We follow one electron 100 meV above the edge of a valley along the film normal in (001) silicon at 300 K. In-plane tension raises the four valleys it can reach by f scattering, but leaves its g partner, on the same axis, level with it. At 100 meV in Figure 1, the black curve plus the f curve gives the total scattering rate; its inverse is the mean time between collisions.

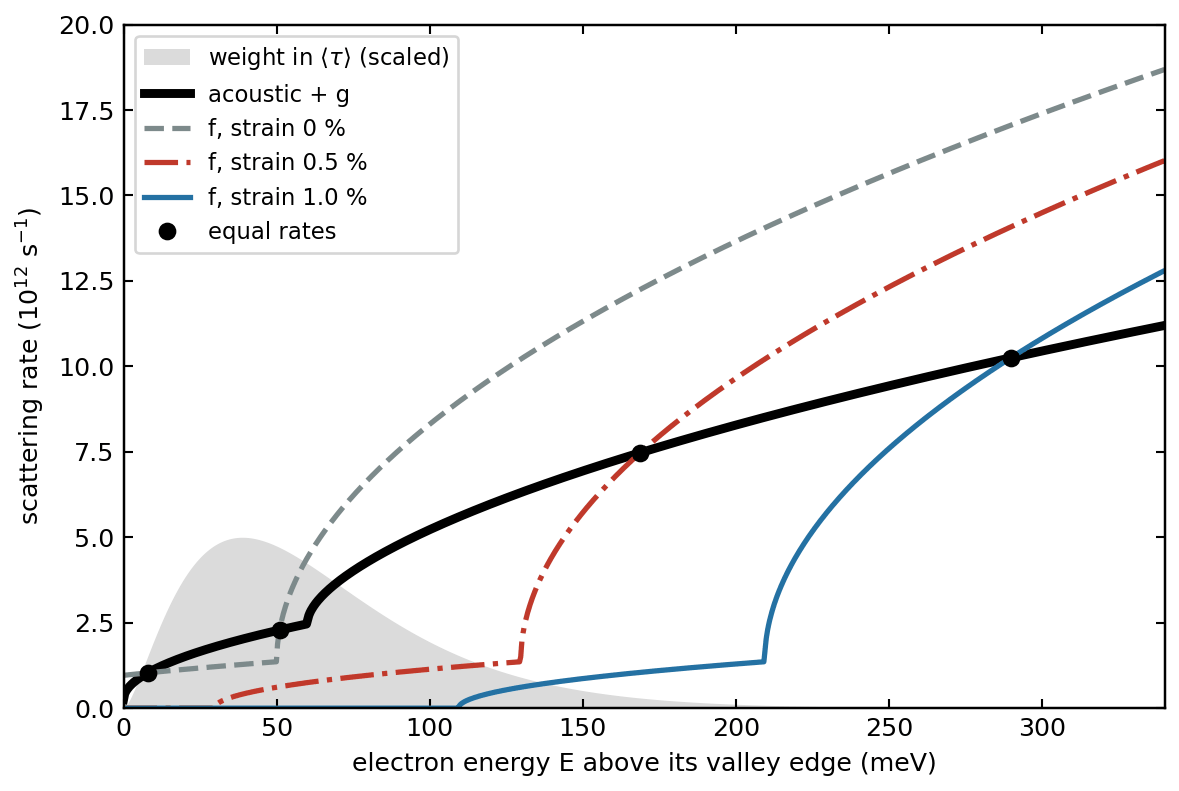

**Figure 1.** Calculated phonon scattering rates at three in-plane strains. Black line: acoustic plus g scattering. Other lines: f scattering. Dots: equal rates. Shading: scaled weight of each energy in the mean relaxation time $\langle\tau\rangle$. The f coupling is deliberately strong, as an illustration rather than a prediction for silicon.

Without strain, this time is about 74 fs. It grows to about 160 fs at 0.5 % strain and 190 fs at 1.0 %, so the first half of the strain brings most of the gain. The steep rise in each f curve marks the onset of phonon emission. At 0.5 %, that rise has already moved past our electron, which can now reach the raised valleys only by absorbing a phonon. The second half closes this weaker channel too: the foot of the blue curve lies beyond 100 meV.